**Void growth in a silver line: what "uniform tension" assumes**

**The law and its signs.** A line occupies x ≥ 0, and a void spanning its full section opens at x = 0 at time t = 0. Electrons drift towards +x, so x = 0 is the cathode end. Tension σ counts as positive, j is the magnitude of the current density, and F = |Z*|eρj is the magnitude of the wind force on an atom, directed along +x. The law for the void length is

L = (2σ₀/B)√(κt/π) + (D/kT)|Z*|eρj t, with κ = DBΩ/(kT).

Here D is the atomic diffusivity, Ω the atomic volume, B the modulus that links lost atoms to tension, and σ₀ the uniform tension at t = 0. The premises are constant D, j and T, a half-infinite line, zero tension at the void face, no atoms arriving from behind the void, and a liner that carries the current past it. The face is kept at x = 0 when the stress is computed.

**"B".** Let the surroundings be rigid and let atoms leave the crystal isotropically. Losing a fraction θ of the atoms would shrink the free crystal by the volume fraction θ. The walls forbid this, so the crystal is stretched elastically by θ and carries the tension Bθ. For a cubic crystal under equal strain θ/3 along each axis, the tension is (C11 + 2C12)θ/3. Hence B = (C11 + 2C12)/3.

**Why the stress diffuses.** The atomic flux along +x is

J = (D/(ΩkT))(Ω ∂σ/∂x + F).

The first term drives atoms towards higher tension, where their chemical potential −Ωσ is lower. To first order in θ, atom conservation gives ∂σ/∂t = BΩ ∂J/∂x. Since F is uniform, it drops out of this derivative, leaving ∂σ/∂t = κ ∂²σ/∂x². The wind survives in the flux at the void face. With G = F/Ω, a stress gradient, the void grows as

dL/dt = ΩJ(0,t) = (κ/B)[∂σ/∂x(0,t) + G].

The term (κG/B)t is the linear term of the law, because κG/B = DF/(kT).

**Where "uniform" enters.** Let the tension at the moment of opening be any smooth bounded profile f(x) with bounded slope. Zero tension at the face is secured by continuing f as an odd function to negative x. Convolution with the heat kernel, differentiation at x = 0 and one integration by parts then give

∂σ/∂x(0,t) = f(0)/√(πκt) + (1/√(πκt)) ∫₀^∞ f′(y) exp(−y²/(4κt)) dy.

Uniform tension means f′ = 0, and the integral vanishes. What remains is σ₀/√(πκt), whose time integral multiplied by κ/B is the square-root term. This is the one place where uniformity is used.

**What an initially stress-free line does instead.** If a void is already open when the current starts, σ₀ = 0 and the law reduces to L = (κG/B)t. Suppose instead that the void must wait until the tension at the cathode reaches a critical value σ_c. The current then has to build that tension first, and it builds a slope along with it. Setting σ₀ = σ_c in the law keeps the tension at the face but discards the slope.

**The first correction, for any slope.** Write g₀ = f′(0), and let |f″| ≤ M. Replacing f′(y) by g₀ in the integral gives exactly g₀, since ∫₀^∞ exp(−y²/(4κt)) dy = √(πκt). The replacement changes the gradient by at most 2M√(κt/π). Therefore

L = (2f(0)/B)√(κt/π) + (κ/B)(G + g₀)t + remainder,

where the remainder is at most (4Mκ/(3B))√(κ/π) t^(3/2) in magnitude. The first correction to the uniform law is (κg₀/B)t. It has the same power of time as the wind term.

**The slope at a blocked cathode.** Before the void opens, no atoms cross x = 0. Setting J = 0 there gives ∂σ/∂x = −G, so g₀ = −G. The first correction is

ΔL = −(κG/B)t = −(D/kT)|Z*|eρj t.

It cancels the linear term in full. Early growth in this line is a square root followed by a term in t^(3/2). The physical reason is that at the moment of opening the stress gradient at the cathode balances the wind. The sudden release of σ_c starts the growth, and the wind contributes as that opposing gradient relaxes.

**The profile behind that slope.** Let the current have run for a time t_n when the void opens. The solution that starts from zero stress and keeps x = 0 blocked is

f(x) = G[2√(κt_n/π) exp(−x²/(4κt_n)) − x erfc(x/(2√(κt_n)))].

Here erfc = 1 − erf is the complementary error function. Its slope is f′(x) = −G erfc(x/(2√(κt_n))), which equals −G at the end and tends to zero far away. Setting f(0) = σ_c fixes the waiting time:

t_n = πσ_c²/(4κG²).

**The remaining integral in closed form.** Put a = √(t/t_n) and v = y/(2√(κt)). The slope term becomes −G[1 − I(a)], with

I(a) = (2/√π) ∫₀^∞ erf(av) exp(−v²) dv.

Differentiation gives dI/da = (2/π)/(1 + a²), and I(0) = 0, so I(a) = (2/π) arctan a. The growth rate is

dL/dt = (κ/B)[σ_c/√(πκt) + (2G/π) arctan √(t/t_n)].

The uniform law has G in place of the second term. The arctangent shows the wind term switching on over the time t_n.

**The void length without the uniformity assumption.** Let τ = t/t_n and S = κGt_n/B = πσ_c²/(4BG). Integrating the rate from zero gives

L = (2S/π)[√τ + (1 + τ) arctan √τ].

In the same units the uniform law with σ₀ = σ_c reads L_u = S[(4/π)√τ + τ]. For small τ the new result expands as

L = S[(4/π)√τ + (4/(3π))τ^(3/2) + …].

The square-root terms agree, the linear term is absent, and the next term equals the remainder bound above with M = G/√(πκt_n), the largest curvature of f. Relative to the square-root term, the first correction has magnitude (π/4)√τ. The scale S contains neither D nor T explicitly. At fixed B, G and σ_c, a change of diffusivity alters the clock t_n but leaves the length at a given τ unchanged.

**A check by counting atoms.** Far from the cathode the stress gradient is zero, and the wind carries atoms at a constant rate. Over the total time t_n + t, the volume carried away per unit section is S(1 + τ). This volume is missing either as void or as atoms lost from the stretched crystal:

S(1 + τ) = L + (1/B) ∫₀^∞ σ(x,t) dx.

Integrating the odd-continuation solution over x turns the last integral into ∫₀^∞ f(y) erf(y/(2√(κt))) dy. Evaluating it at τ = 2 gives L/S = 2.7248, and the closed form gives 2.7248.

**A ceiling that the uniform law breaks.** The initial profile is positive and the face is held at zero tension, so by the maximum principle σ stays non-negative. The atom count then requires L ≤ S(1 + τ). The uniform law exceeds this ceiling as soon as (4/π)√τ > 1, that is, for t > (π²/16)t_n. From then on it predicts a void larger than the volume the current has removed. The surplus comes from its premise: a half-infinite line under uniform tension holds an unlimited store of missing atoms, whereas the current-built profile holds the finite amount S per unit section.

The square root of the scaled time, √τ, is varied in the plot, which shows the void length in units of S at fixed B, G and σ_c, with σ₀ = σ_c in the uniform law. The closed form starts along the straight line of the uniform law with first correction, then bends upwards but stays below the ceiling 1 + τ. The uniform law crosses that ceiling at √τ = π/4.

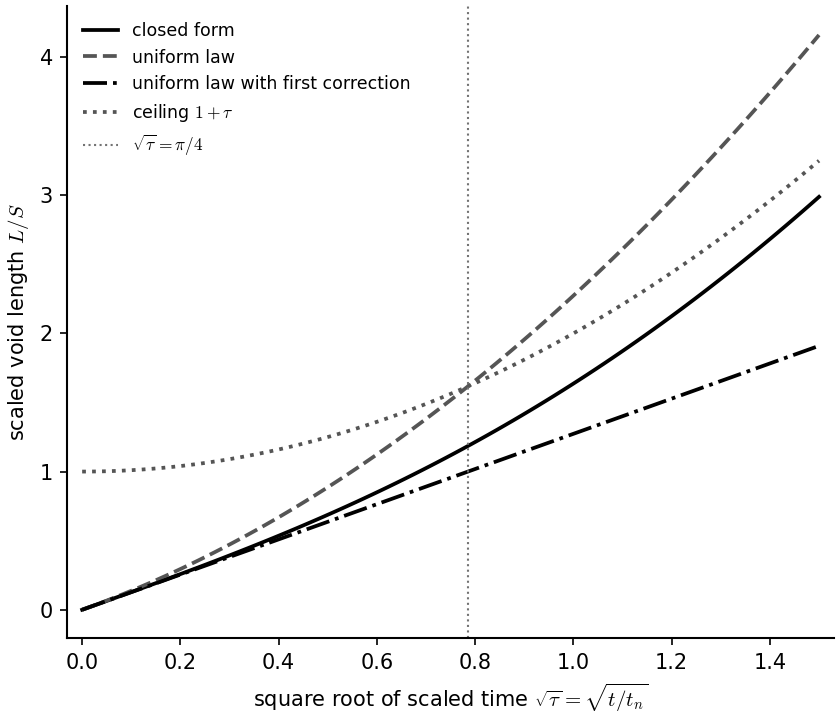

At late times L approaches S(1 + τ), so L_u − L approaches S[(4/π)√τ − 1] and grows without bound.

**Numbers for a silver line.** The compiled room-temperature values listed by Blaschke are C11 = 123.99 GPa and C12 = 93.67 GPa. They give B = 104 GPa, which the model keeps at the line temperature of 500 K. The current density is 2 × 10¹⁰ A/m². The other parameters are assumed: |Z*| = 5, ρ = 3 × 10⁻⁸ V m/A, Ω = 0.017 nm³, D = 10⁻¹⁶ m²/s and σ_c = 400 MPa. The lengths and times below therefore belong to this model line.

The wind is equivalent to a stress gradient G = 0.0283 MPa/nm, and κ = 2.56 × 10⁻¹⁴ m²/s. The void opens after t_n = 6150 s, and the length scale is S = 42.8 nm.

At t = t_n/100:
• uniform law: 5.88 nm
• first correction: −0.428 nm
• uniform law with first correction: 5.45 nm
• closed form: 5.47 nm

At t = t_n/10:
• uniform law: 21.5 nm
• first correction: −4.28 nm
• uniform law with first correction: 17.2 nm
• closed form: 17.8 nm

At t = t_n:
• uniform law: 97.4 nm
• first correction: −42.8 nm
• uniform law with first correction: 54.5 nm
• closed form: 70.1 nm

The uniform law overstates the void length by 7.50 percent at the first of these times, 20.9 percent at the second and 38.9 percent at the third. At all three, adding the first correction brings it closer to the closed form.

**How far the face has moved.** At t = t_n the closed form gives L/√(κt) = 0.559 percent. This ratio compares the void length with the diffusion length, and it measures the displacement that is set to zero when the face is kept at x = 0.

**When the linear term returns.** Let the line also carry a uniform tension σ_T before the current starts. The stress equation is linear, so the void length becomes

L = (2σ_T/B)√(κt/π) + (2κGt_n/(πB))[√τ + (1 + τ) arctan √τ].

The opening condition is now σ_T + 2G√(κt_n/π) = σ_c. As σ_T approaches σ_c from below, t_n tends to zero. At fixed t the second term then tends to (κG/B)t, and the square-root plus linear law is recovered with σ₀ = σ_T. The uniformity assumption thus amounts to a statement about timing: the tension was there beforehand, and the void opens when the current starts. In the initially stress-free line σ_T = 0, the current supplies all of σ_c, and the linear term is missing from the early growth.